# Coulomb centre in the two-band Dirac model

## What I assume

I want the deepest gap level of an attractive point charge when the conduction and valence bands are mirror images coupled by a linear momentum term. My setting is a model alloy of the Bi$_{1-x}$Sb$_x$ kind. I use SI units, with $e>0$, and measure energy from midgap.

1. One valley has the isotropic four-component envelope Hamiltonian
$$H=s\,\boldsymbol\alpha\cdot\mathbf p+\beta\Delta-\frac{C}{r},\qquad \Delta=\frac{E_g}{2}>0,\qquad C=\frac{Ze^2}{4\pi\varepsilon}.$$
Here $\boldsymbol\alpha=\tau_x\otimes\boldsymbol\sigma$ and $\beta=\tau_z\otimes 1$. The matrices $\tau$ act on the band index and $\boldsymbol\sigma$ on the twofold index within each band. The momentum $\mathbf p$ is counted from the band extremum, and $s$ is a velocity.
2. The charge $Ze$, with $Z>0$, is static and pointlike, in a uniform medium of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
3. An admissible bound state is normalisable and has a finite mean value of $1/r$, so that its mean Coulomb energy is finite.

Without the charge, the anticommutation of the matrices gives $H_0^2=s^2p^2+\Delta^2$, hence
$$E=\pm\sqrt{\Delta^2+s^2p^2}.$$
The edges lie at $\pm\Delta$. Expanding the upper branch to order $p^2$ gives $\Delta+p^2/(2m^*)$ with
$$m^*=\frac{\Delta}{s^2},\qquad\text{that is}\qquad m^*s^2=\frac{E_g}{2}.$$

I measure the strength of the centre by
$$g=\frac{C}{\hbar s}=\frac{Ze^2}{4\pi\varepsilon\hbar s},$$
and first take $0<g<1$.

## Reduction to radial equations

$H$ commutes with $\mathbf J=\mathbf L+\hbar\boldsymbol\sigma/2$, so I use two-component angular functions $\Omega_{\kappa m}$, normalised on the unit sphere, with
$$\boldsymbol\sigma\cdot\mathbf L\,\Omega_{\kappa m}=-\hbar(\kappa+1)\Omega_{\kappa m},\qquad \kappa=\pm1,\pm2,\dots$$
The matrix $\sigma_r=\boldsymbol\sigma\cdot\mathbf r/r$ commutes with $\mathbf J$, reverses parity and squares to one. With a suitable choice of phases, $\sigma_r\Omega_{\kappa m}=-\Omega_{-\kappa m}$.

From $(\boldsymbol\sigma\cdot\mathbf r)(\boldsymbol\sigma\cdot\mathbf p)=\mathbf r\cdot\mathbf p+i\boldsymbol\sigma\cdot\mathbf L$ I get
$$\boldsymbol\sigma\cdot\mathbf p=-i\hbar\,\sigma_r\left(\frac{\partial}{\partial r}-\frac{\boldsymbol\sigma\cdot\mathbf L}{\hbar r}\right).$$
I now insert
$$\psi=\frac1r\begin{pmatrix}G(r)\,\Omega_{\kappa m}\\ iF(r)\,\Omega_{-\kappa m}\end{pmatrix}$$
into $H\psi=E\psi$. The kinetic operator acts on the two parts as
$$\boldsymbol\sigma\cdot\mathbf p\,\frac Gr\Omega_{\kappa m}=\frac{i\hbar}{r}\left(G'+\frac{\kappa G}{r}\right)\Omega_{-\kappa m},$$
$$\boldsymbol\sigma\cdot\mathbf p\,\frac{iF}{r}\Omega_{-\kappa m}=-\frac{\hbar}{r}\left(F'-\frac{\kappa F}{r}\right)\Omega_{\kappa m}.$$
Collecting the coefficients of each angular function leaves
$$G'+\frac{\kappa}{r}G=\left(\frac{E+\Delta}{\hbar s}+\frac gr\right)F,$$
$$F'-\frac{\kappa}{r}F=\left(\frac{\Delta-E}{\hbar s}-\frac gr\right)G.$$

## One equation for the pair

I write $u=(G,F)^T$. The pair becomes $u'=(M/r+N)u$, with
$$M=\begin{pmatrix}-\kappa&g\\-g&\kappa\end{pmatrix},\qquad N=\frac1{\hbar s}\begin{pmatrix}0&E+\Delta\\ \Delta-E&0\end{pmatrix}.$$
For a level inside the gap, $|E|<\Delta$, I define the positive numbers
$$\gamma_\kappa=\sqrt{\kappa^2-g^2},\qquad \lambda=\frac{\sqrt{\Delta^2-E^2}}{\hbar s}.$$
Direct multiplication gives three multiples of the unit matrix:
$$M^2=\gamma_\kappa^2,\qquad N^2=\lambda^2,\qquad MN+NM=-\frac{2gE}{\hbar s}.$$
Differentiating the first-order equation once more,
$$u''=\left[-\frac{M}{r^2}+\left(\frac Mr+N\right)^2\right]u
=\left[\frac{\gamma_\kappa^2-M}{r^2}-\frac{2gE}{\hbar s\,r}+\lambda^2\right]u.$$
The matrix $M$ has the distinct eigenvalues $\pm\gamma_\kappa$. Let $\ell$ be its left eigenvector for $-\gamma_\kappa$, and put $v=\ell u$. Then
$$v''=\left[\frac{\gamma_\kappa(\gamma_\kappa+1)}{r^2}-\frac{2gE}{\hbar s\,r}+\lambda^2\right]v.$$
This has the form of a radial Schrödinger equation for a Coulomb potential, with $\gamma_\kappa$ in place of the orbital number.

## Quantisation

Near $r=0$ the two behaviours of $v$ are $r^{\gamma_\kappa+1}$ and $r^{-\gamma_\kappa}$. Premise 3 requires $\int(|G|^2+|F|^2)\,dr/r$ to be finite. Since $|v|\le|\ell||u|$, the integral $\int|v|^2dr/r$ must be finite too. This excludes $r^{-\gamma_\kappa}$.

With $\rho=2\lambda r$ and
$$\eta=\frac{gE}{\hbar s\lambda}=\frac{gE}{\sqrt{\Delta^2-E^2}},$$
I set $v=\rho^{\gamma_\kappa+1}e^{-\rho/2}w(\rho)$. The equation for $w$ is Kummer's:
$$\rho w''+(2\gamma_\kappa+2-\rho)w'-(\gamma_\kappa+1-\eta)w=0.$$
Its solution regular at the origin is a power series whose coefficients obey
$$\frac{w_{k+1}}{w_k}=\frac{k+\gamma_\kappa+1-\eta}{(k+1)(k+2\gamma_\kappa+2)}.$$
If the series does not terminate, $w$ grows as $e^\rho$ times a power of $\rho$, and $v$ is not normalisable. A nonzero $v$ therefore requires $\eta=n+1+\gamma_\kappa$ with $n=0,1,2,\dots$

There remains the case $v\equiv0$. Then $u(r)=f(r)c$, where $c$ is a fixed vector with $Mc=\gamma_\kappa c$. The first-order equation forces $Nc=\nu c$ with constant $\nu$. From $N^2=\lambda^2$ I have $\nu=\pm\lambda$, and $f\propto r^{\gamma_\kappa}e^{\nu r}$ is normalisable for $\nu=-\lambda$ alone. Acting with $MN+NM$ on $c$ gives $-2\gamma_\kappa\lambda=-2gE/(\hbar s)$, so $\eta=\gamma_\kappa$.

Every gap level thus satisfies
$$\eta=N_r+\gamma_\kappa,\qquad N_r=0,1,2,\dots$$
This is a necessary condition. I still have to show that its lowest value is attained.

## The ground level

The derivative $d\eta/dE=g\Delta^2/(\Delta^2-E^2)^{3/2}$ is positive, so the lowest energy belongs to the smallest $\eta$. The smallest candidate has $N_r=0$ and $|\kappa|=1$:
$$\eta=\gamma,\qquad \gamma=\sqrt{1-g^2}.$$
Since $\eta>0$, $E$ is positive. Squaring $gE=\gamma\sqrt{\Delta^2-E^2}$ and using $g^2+\gamma^2=1$ gives $E=\gamma\Delta$.

For $\kappa=-1$ the state exists explicitly:
$$G=r^\gamma e^{-\lambda r},\qquad F=-\frac{1-\gamma}{g}\,r^\gamma e^{-\lambda r},\qquad \lambda=\frac{g\Delta}{\hbar s}.$$
In the first radial equation both sides, divided by $r^\gamma e^{-\lambda r}$, equal $-(1-\gamma)/r-\lambda$. In the second, both equal $-g/r+(1-\gamma)\Delta/(\hbar s)$. The state is also admissible, because $\gamma>0$.

For $\kappa=+1$, the condition $Mc=\gamma c$ demands components of equal sign, while $Nc=-\lambda c$ demands opposite signs. That channel has no state at this energy. The ground level is therefore twofold in one valley, with $m=\pm1/2$:
$$\boxed{E_0=\frac{E_g}{2}\sqrt{1-g^2}}$$

As a check, I compute the mean inverse radius from the explicit state:
$$\left\langle\frac1r\right\rangle=\frac{\int_0^\infty r^{2\gamma-1}e^{-2\lambda r}dr}{\int_0^\infty r^{2\gamma}e^{-2\lambda r}dr}=\frac{\lambda}{\gamma}.$$
Hence $-\hbar s\langle1/r\rangle=-g\Delta/\gamma$. This equals $dE_0/dg$ at fixed $s$ and $\Delta$, as the Hellmann–Feynman theorem requires.

## Binding in terms of the effective Rydberg

I define the effective Rydberg and Bohr radius for unit charge:
$$Ry^*=\frac{m^*e^4}{2(4\pi\varepsilon)^2\hbar^2},\qquad a^*=\frac{4\pi\varepsilon\hbar^2}{m^*e^2}.$$
Substituting $e^2/(4\pi\varepsilon)=\hbar s g/Z$ and $m^*s^2=E_g/2$ gives
$$Ry^*=\frac{E_gg^2}{4Z^2},\qquad g^2=\frac{4Z^2Ry^*}{E_g},\qquad \lambda=\frac{Z}{a^*}.$$
The binding energy, measured down from the conduction edge, is
$$B=\frac{E_g}{2}\left(1-\sqrt{1-\frac{4Z^2Ry^*}{E_g}}\right).$$
Isolating the root and squaring gives the equivalent relation
$$B\left(1-\frac{B}{E_g}\right)=Z^2Ry^*,\qquad 0<B<\frac{E_g}{2}.$$
The binomial series, convergent for $g<1$, yields
$$B=Z^2Ry^*+\frac{Z^4Ry^{*2}}{E_g}+\frac{2Z^6Ry^{*3}}{E_g^2}+\dots$$
For $Z=1$ this begins $Ry^*+Ry^{*2}/E_g$. The relation for $B$ also shows that the two-band binding exceeds $Z^2Ry^*$, since $1-B/E_g<1$.

The plot below shows $B$ in units of the gap against $g$, together with the first term and the sum of the first two terms of the series; in these units no other parameter enters. The three curves merge at small $g$, and the two-band result rises above both approximations as $g$ grows. Towards $g=1$ it steepens and approaches $E_g/2$, twice the value of the first term there.

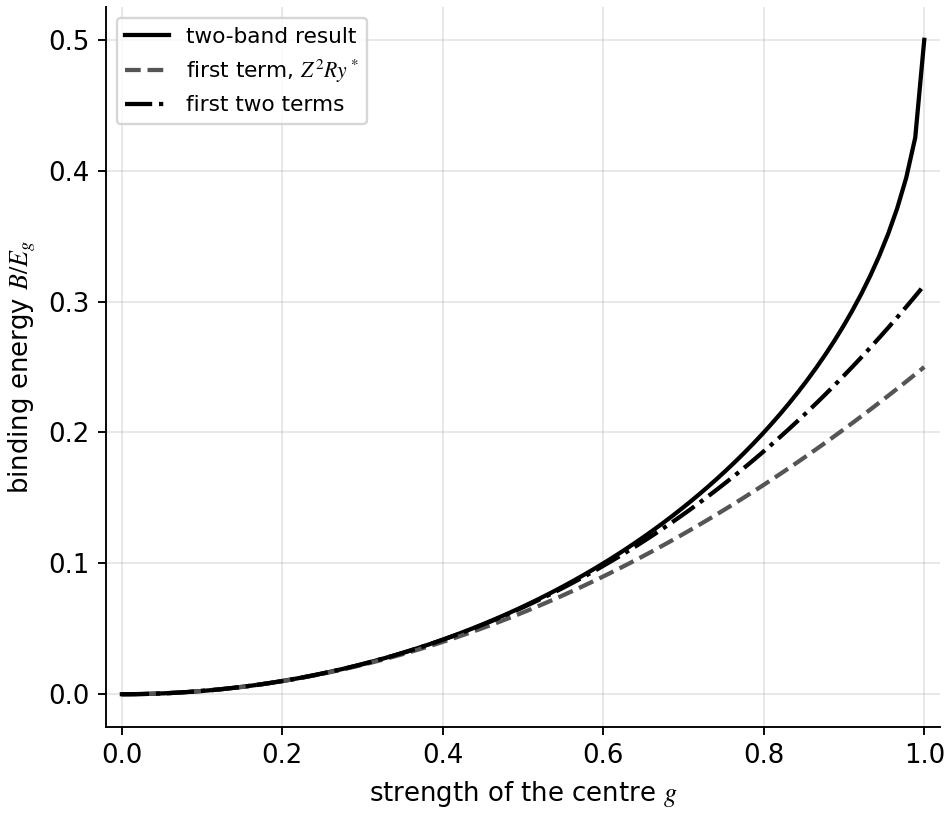

## Why the point charge stops at $g=1$

As $g\to1$ from below, $E_0$ tends to midgap and $\langle1/r\rangle=\lambda/\gamma$ diverges.

For $g>1$ the exponents of $u$ at the origin in the channels $|\kappa|=1$ are $\pm i\sqrt{g^2-1}$. The two eigenvectors of $M$ are linearly independent, so $|u|^2$ stays above a positive constant near $r=0$, and $\int|u|^2dr/r$ diverges. At $g=1$, $M^2=0$ with $M\ne0$. The leading behaviour is then a nonzero constant vector or a logarithm, and the same integral diverges. For $g\ge1$ these channels have no admissible state.

Premise 3 already matters below this point. When $\gamma<1/2$, that is $g>\sqrt3/2$, the behaviour $r^{-\gamma}$ is square integrable at the origin. Normalisation alone would then not select the solution.

## Numbers for a model Bi$_{1-x}$Sb$_x$ alloy

I assume a gap of 20 meV, an isotropic velocity $s$ of 4 × 10⁵ m/s and a relative permittivity of 100. The centre has $Z=$ 1. The results belong to this model alloy.

| Quantity | Value |
|---|---|
| $m^*/m_e$ | 0.0110 |
| $g$ | 0.0547 |
| $a^*$ | 481 nm |
| $Ry^*$ | 0.0150 meV |
| $Ry^{*2}/E_g$ | 1.12 × 10⁻⁵ meV |
| $E_0$ above midgap | 9.98503 meV |
| $B$ | 0.014967 meV |

The second term of the series raises the binding by a fraction $Ry^*/E_g=$ 7.48 × 10⁻⁴ of the first. At 4 K the thermal energy $k_BT$ is 0.345 meV, which is 23.0 times the binding energy.

With the same $s$ and $\varepsilon$, the condition $g=1$ corresponds to $Z=4\pi\varepsilon\hbar s/e^2=$ 18.3. The singly charged centre lies below this limit, so the ground-level formula applies to it within the stated premises.